\section{Mott--Berezinskii ac conductivity}

At zero temperature a system of localised electrons absorbs from an ac field through pairs of localised states whose splitting matches the photon energy. Counting these pairs and their dipole moments gives a conductivity proportional to $\omega^2\ln^2\omega$ in one dimension, at leading order as $\omega\to0$.

\subsection*{Premises and conventions}

The derivation rests on the following premises.
\begin{enumerate}
\item The electrons do not interact, the temperature is zero, and the field is weak enough for Fermi's golden rule. The charge of an electron is $-e$. One spin species is counted throughout; two independent, degenerate species double the conductivity.
\item The localised states are sites on a line, with orthonormal orbitals in which the position operator is diagonal. Positions and energies of different sites are uncorrelated, and the mean number of sites in $dx\,d\varepsilon$ is $g\,dx\,d\varepsilon$, with $g$ constant near the Fermi energy $E_F$.
\item Two sites at distance $r$ are coupled by a tunnelling energy
\begin{equation}
I(r)=I_0\,e^{-r/\xi},
\label{eq:tunnel}
\end{equation}
where $\xi$ is the decay length of the amplitude. Fluctuations of $I$ at fixed $r$ are left out.
\item Each resonant pair is treated in isolation from the other sites, and $\hbar\omega<2I_0$.
\end{enumerate}
The conductivity $\sigma$ is the disorder average for a long wire. It relates current to field, so in one dimension it has the dimension of conductance times length.

\subsection*{From absorbed power to conductivity}

A field $E_0\cos\omega t$ along the wire adds the potential energy $eE_0x\cos\omega t$. The part of it that drives absorption has amplitude $eE_0x/2$. The golden rule gives the rate from an occupied state $\alpha$ to an empty state $\beta$ as
\begin{equation}
\Gamma_{\alpha\beta}=\frac{2\pi}{\hbar}\,\frac{e^2E_0^2}{4}\,|x_{\alpha\beta}|^2\,\delta(E_\beta-E_\alpha-\hbar\omega).
\end{equation}
Each transition absorbs $\hbar\omega$. The mean absorbed power per length is also $\tfrac12 E_0^2\,\mathrm{Re}\,\sigma$. Equating the two for a wire of length $L$ gives
\begin{equation}
\mathrm{Re}\,\sigma(\omega)=\frac{\pi e^2\omega}{L}\sum_{\alpha\,\mathrm{occ},\;\beta\,\mathrm{empty}}|x_{\alpha\beta}|^2\,\delta(E_\beta-E_\alpha-\hbar\omega).
\label{eq:kubo}
\end{equation}

\subsection*{One pair of sites}

Let the sites lie at $x_1$ and $x_2=x_1+r$ with energies $\varepsilon_1$ and $\varepsilon_2$. Define $\bar\varepsilon=(\varepsilon_1+\varepsilon_2)/2$ and $\Delta=\varepsilon_1-\varepsilon_2$. The Hamiltonian of the pair is
\begin{equation}
H=\bar\varepsilon+\begin{pmatrix}\Delta/2&-I\\-I&-\Delta/2\end{pmatrix}
=\bar\varepsilon+\frac W2\begin{pmatrix}\cos\vartheta&-\sin\vartheta\\-\sin\vartheta&-\cos\vartheta\end{pmatrix},
\end{equation}
with
\begin{equation}
W=\sqrt{\Delta^2+4I^2},\qquad \cos\vartheta=\frac{\Delta}{W},\qquad \sin\vartheta=\frac{2I}{W}.
\end{equation}
Direct multiplication shows that the eigenvectors are
\begin{equation}
|+\rangle=\begin{pmatrix}\cos(\vartheta/2)\\-\sin(\vartheta/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}\sin(\vartheta/2)\\ \cos(\vartheta/2)\end{pmatrix},
\end{equation}
with energies $E_\pm=\bar\varepsilon\pm W/2$. Since the position operator is $\mathrm{diag}(x_1,x_1+r)$,
\begin{equation}
\langle-|x|+\rangle=-\frac r2\sin\vartheta,\qquad
|\langle-|x|+\rangle|^2=\frac{r^2I^2}{W^2}.
\label{eq:dipole}
\end{equation}
The dipole is largest, $r/2$ in units of charge, when $\Delta=0$ and both states are shared equally between the sites.

\subsection*{Counting the pairs}

Label the left site of each pair as 1, so that each pair is counted once with $r>0$. The mean number of pairs per length is then $g^2\,dr\,d\varepsilon_1\,d\varepsilon_2=g^2\,dr\,d\bar\varepsilon\,d\Delta$, because the Jacobian of the change of variables has modulus 1.

A pair absorbs if its lower state is occupied and its upper state is empty, that is, if $E_-<E_F<E_+$. This confines $\bar\varepsilon$ to an interval of width $W$ centred on $E_F$. Integrating over $\bar\varepsilon$ therefore gives a factor $W$, and (\ref{eq:kubo}) becomes
\begin{equation}
\mathrm{Re}\,\sigma=\pi e^2\omega g^2\int_0^\infty dr\int_{-\infty}^{\infty}d\Delta\;W\,\frac{r^2I^2}{W^2}\,\delta(W-\hbar\omega).
\label{eq:double}
\end{equation}
At fixed $r$, the condition $W=\hbar\omega$ has the two roots $\Delta=\pm\sqrt{(\hbar\omega)^2-4I^2}$ if $2I<\hbar\omega$, and none if $2I>\hbar\omega$. With $|dW/d\Delta|=|\Delta|/W$ and the ratio
\begin{equation}
u=\frac{2I(r)}{\hbar\omega},
\end{equation}
the integral of the delta function is
\begin{equation}
\int_{-\infty}^{\infty}d\Delta\,\delta(W-\hbar\omega)=\frac{2}{\sqrt{1-u^2}},\qquad 0<u<1.
\label{eq:delta}
\end{equation}
The limit $u=1$ defines the smallest distance of a resonant pair,
\begin{equation}
r_\omega=\xi\ln\frac{2I_0}{\hbar\omega}.
\label{eq:rmott}
\end{equation}
Closer pairs are split by more than $\hbar\omega$, whatever their site energies. On resonance the squared dipole is $r^2u^2/4$. Inserting this and (\ref{eq:delta}) into (\ref{eq:double}) gives
\begin{equation}
\mathrm{Re}\,\sigma=\frac{\pi}{2}\,e^2\hbar\omega^2g^2\int_{r_\omega}^\infty dr\,\frac{r^2u^2}{\sqrt{1-u^2}}.
\label{eq:rint}
\end{equation}
One factor $\omega$ stems from the absorption formula (\ref{eq:kubo}), the other from the width $\hbar\omega$ of the occupation window.

\subsection*{The sum over distances}

From (\ref{eq:tunnel}) and (\ref{eq:rmott}), $u=e^{-(r-r_\omega)/\xi}$. Hence $r=r_\omega-\xi\ln u$ and $dr=-\xi\,du/u$, so that
\begin{equation}
\int_{r_\omega}^\infty dr\,\frac{r^2u^2}{\sqrt{1-u^2}}
=\xi\int_0^1du\,\frac{u\,(r_\omega-\xi\ln u)^2}{\sqrt{1-u^2}}
=\xi\left(K_0r_\omega^2-2K_1\xi r_\omega+K_2\xi^2\right),
\label{eq:uint}
\end{equation}
where, with $u=\sin\theta$,
\begin{equation}
K_n=\int_0^{\pi/2}d\theta\,\sin\theta\,(\ln\sin\theta)^n .
\end{equation}
These numbers are derivatives at $s=1$ of
\begin{equation}
F(s)=\int_0^{\pi/2}d\theta\,\sin^s\theta=\frac{\sqrt\pi}{2}\,\frac{\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac s2+1\right)} .
\end{equation}
First, $K_0=F(1)=1$. With the digamma function $\psi$,
\begin{equation}
(\ln F)'=\tfrac12\left[\psi\!\left(\tfrac{s+1}{2}\right)-\psi\!\left(\tfrac s2+1\right)\right],\qquad
(\ln F)''=\tfrac14\left[\psi'\!\left(\tfrac{s+1}{2}\right)-\psi'\!\left(\tfrac s2+1\right)\right].
\end{equation}
The values $\psi(1)-\psi(3/2)=2\ln2-2$, $\psi'(1)=\pi^2/6$ and $\psi'(3/2)=\pi^2/2-4$ yield
\begin{equation}
K_1=\ln2-1,\qquad K_2=(1-\ln2)^2+1-\frac{\pi^2}{12}.
\label{eq:K}
\end{equation}
The conductivity of the pair model is therefore
\begin{equation}
\mathrm{Re}\,\sigma=\frac\pi2\,\frac{e^2}{\hbar}\,(g\hbar\omega)^2\,\xi\left[r_\omega^2+2(1-\ln2)\,\xi r_\omega+K_2\xi^2\right].
\label{eq:general}
\end{equation}
As $\omega\to0$ the distance $r_\omega$ grows without bound while $\xi$ stays fixed, so the first term dominates:
\begin{equation}
\mathrm{Re}\,\sigma\simeq\frac\pi2\,\frac{e^2}{\hbar}\,(g\hbar\omega)^2\,\xi\,r_\omega^2\;\propto\;\omega^2\ln^2\frac{2I_0}{\hbar\omega}.
\label{eq:mott}
\end{equation}
The weight $u/\sqrt{1-u^2}$ in (\ref{eq:uint}) is normalised, and under it the mean of $r-r_\omega$ is $-K_1\xi=(1-\ln2)\xi$. The contribution of a pair to the conductivity carries the further factor $r^2$, and $r^2/r_\omega^2\to1$ at fixed $r-r_\omega$ as $\omega\to0$. In this limit the mean excess distance of the pairs, weighted by their contribution to the conductivity, therefore tends to $(1-\ln2)\xi$.

\subsection*{Higher dimensions}

Let the sites be distributed uniformly and isotropically in $d$ dimensions, with $g$ now counted per volume and energy. Two changes follow. The count $g^2dr$ becomes $\tfrac12g^2\Omega_dr^{d-1}dr$, where $\Omega_d=2\pi^{d/2}/\Gamma(d/2)$ is the full solid angle and the factor $\tfrac12$ prevents double counting. The squared dipole along the field acquires the angular average $1/d$. The integrand in (\ref{eq:uint}) then contains $(r_\omega-\xi\ln u)^{d+1}$. Its binomial expansion has finite coefficients $K_n$, and the leading term is
\begin{equation}
\mathrm{Re}\,\sigma_d\simeq\frac{\pi\,\Omega_d}{4d}\,\frac{e^2}{\hbar}\,(g\hbar\omega)^2\,\xi\,r_\omega^{d+1}\;\propto\;\omega^2\ln^{d+1}\frac{2I_0}{\hbar\omega}.
\end{equation}
For $d=1$, $\Omega_1=2$ restores (\ref{eq:mott}).

\subsection*{The weakly disordered single-channel wire}

To apply (\ref{eq:general}) to a wire with one propagating channel, $g$, $\xi$ and $I_0$ must be expressed through the Fermi velocity $v$ and the backscattering time $\tau$. Here $1/\tau$ is the backscattering rate and $l=v\tau$ is the corresponding mean free path.

\emph{Density of states.} Weak disorder is taken to leave the density of states of the clean wire unchanged. The two directions of motion contribute $2\,dk/2\pi$ states per length, and $dE=\hbar v\,dk$, so
\begin{equation}
g=\frac{1}{\pi\hbar v}.
\label{eq:dos}
\end{equation}

\emph{Localisation length.} Consider two segments in series with transmission probabilities $T_1,T_2$ and reflection probabilities $R_i=1-T_i$. Summing the geometric series of internal reflections gives
\begin{equation}
T=\frac{T_1T_2}{\left|1-\sqrt{R_1R_2}\,e^{i\varphi}\right|^2},
\end{equation}
where $\varphi$ is the phase of one internal round trip. The premise of weak disorder is that $\varphi$ is uniformly distributed and independent of $T_1$ and $T_2$. For $0\le\rho<1$ the expansion $\ln|1-\rho e^{i\varphi}|^2=-2\sum_{n\ge1}(\rho^n/n)\cos n\varphi$ averages to zero over $\varphi$. Hence $\langle\ln T\rangle=\langle\ln T_1\rangle+\langle\ln T_2\rangle$. A short segment $dx$ reflects with probability $dx/l$ and contributes $\ln(1-dx/l)=-dx/l$ to first order. A length $x$ therefore has
\begin{equation}
\langle\ln T\rangle=-\frac xl .
\end{equation}
The typical transmission amplitude is $\exp(\tfrac12\langle\ln T\rangle)=e^{-x/2l}$. The tunnelling energy is taken to decay in the same way, which sets
\begin{equation}
\xi=2l.
\label{eq:xi}
\end{equation}

\emph{Tunnelling prefactor.} The model assumes $2I_0=\hbar/\tau$. Then
\begin{equation}
r_\omega=2l\Lambda,\qquad \Lambda=\ln\frac1{\omega\tau}.
\end{equation}
Multiplying $I_0$ by a constant $c$ replaces $\Lambda$ by $\Lambda+\ln c$. Since $(\Lambda+\ln c)^2/\Lambda^2\to1$ as $\omega\tau\to0$, the leading term does not depend on this assumption.

Inserting (\ref{eq:dos}) and (\ref{eq:xi}) into (\ref{eq:general}), the prefactor is
\begin{equation}
\frac\pi2\,\frac{e^2}{\hbar}\,\frac{\omega^2}{\pi^2v^2}\,(2l)^3
=\frac{4e^2}{\pi\hbar}\,l\,(\omega\tau)^2
=\frac{8e^2}{h}\,l\,(\omega\tau)^2 ,
\end{equation}
and the result for the wire is
\begin{equation}
\mathrm{Re}\,\sigma=\frac{8e^2}{h}\,l\,(\omega\tau)^2\left[\Lambda^2+2(1-\ln2)\Lambda+K_2\right]
\simeq\frac{8e^2}{h}\,l\,(\omega\tau)^2\ln^2(\omega\tau).
\label{eq:wire}
\end{equation}
The last form is the leading term for $\omega\tau\to0$.

The fraction of the full $\mathrm{Re}\,\sigma$ in (\ref{eq:wire}) that is supplied by $\Lambda^2$ alone, and by the first two terms of the bracket together, is plotted against $\omega\tau$; it depends on no other parameter. The leading term approaches the full result only slowly, with its share rising from 0.76 at $\omega\tau=10^{-1}$ to 0.96 at $\omega\tau=10^{-6}$. Most of the shortfall is removed by the term linear in $\Lambda$.

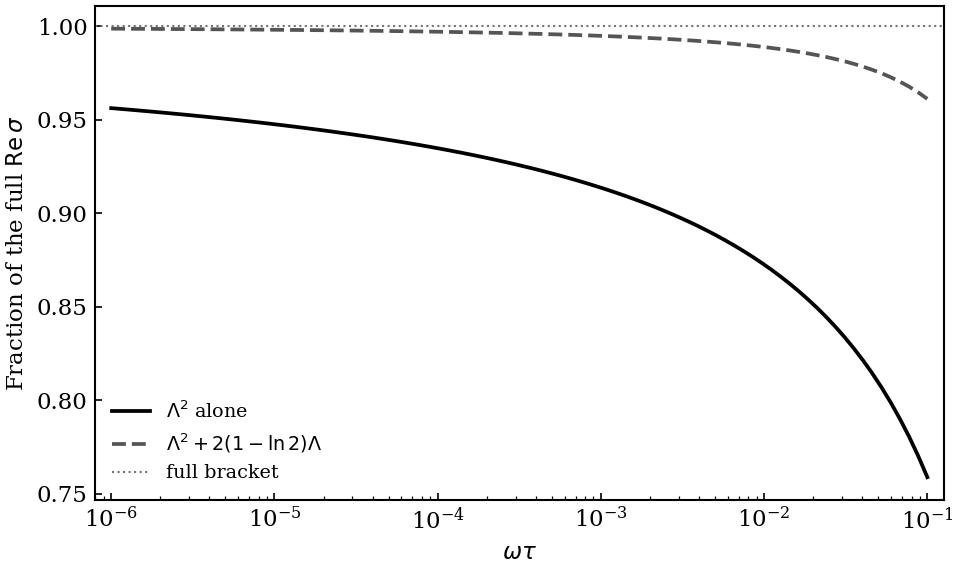

\subsection*{Numerical illustration}

Take a model semiconductor wire at $\omega\tau=0.01$, with an assumed Fermi velocity of 200 nm/ps and an assumed backscattering time of 1 ps. The angular frequency is 10.0 ns$^{-1}$, the mean free path is $l=200$ nm, and $\xi=2l=400$ nm. With $\Lambda=4.61$ the smallest distance of a resonant pair is
\begin{equation}
r_\omega=2l\Lambda=1842\ \mathrm{nm}.
\end{equation}
The mean number of sites in a stretch of length $r_\omega$ and an energy window $\hbar\omega$ is
\begin{equation}
g\hbar\omega\,r_\omega=\frac{2}{\pi}\,\omega\tau\Lambda=0.0293.
\end{equation}
By Markov's inequality, at most this fraction of such stretches contains a site in the window, which is consistent with treating pairs in isolation.

The square bracket in (\ref{eq:wire}) equals 24.3, of which $\Lambda^2$ supplies the fraction 0.873. The conductivity of the model wire, per spin species, is
\begin{equation}
\mathrm{Re}\,\sigma=3.89\ \mathrm{nm}\times\frac{e^2}{h},
\end{equation}
while the leading term alone gives 3.39 nm $\times\,e^2/h$.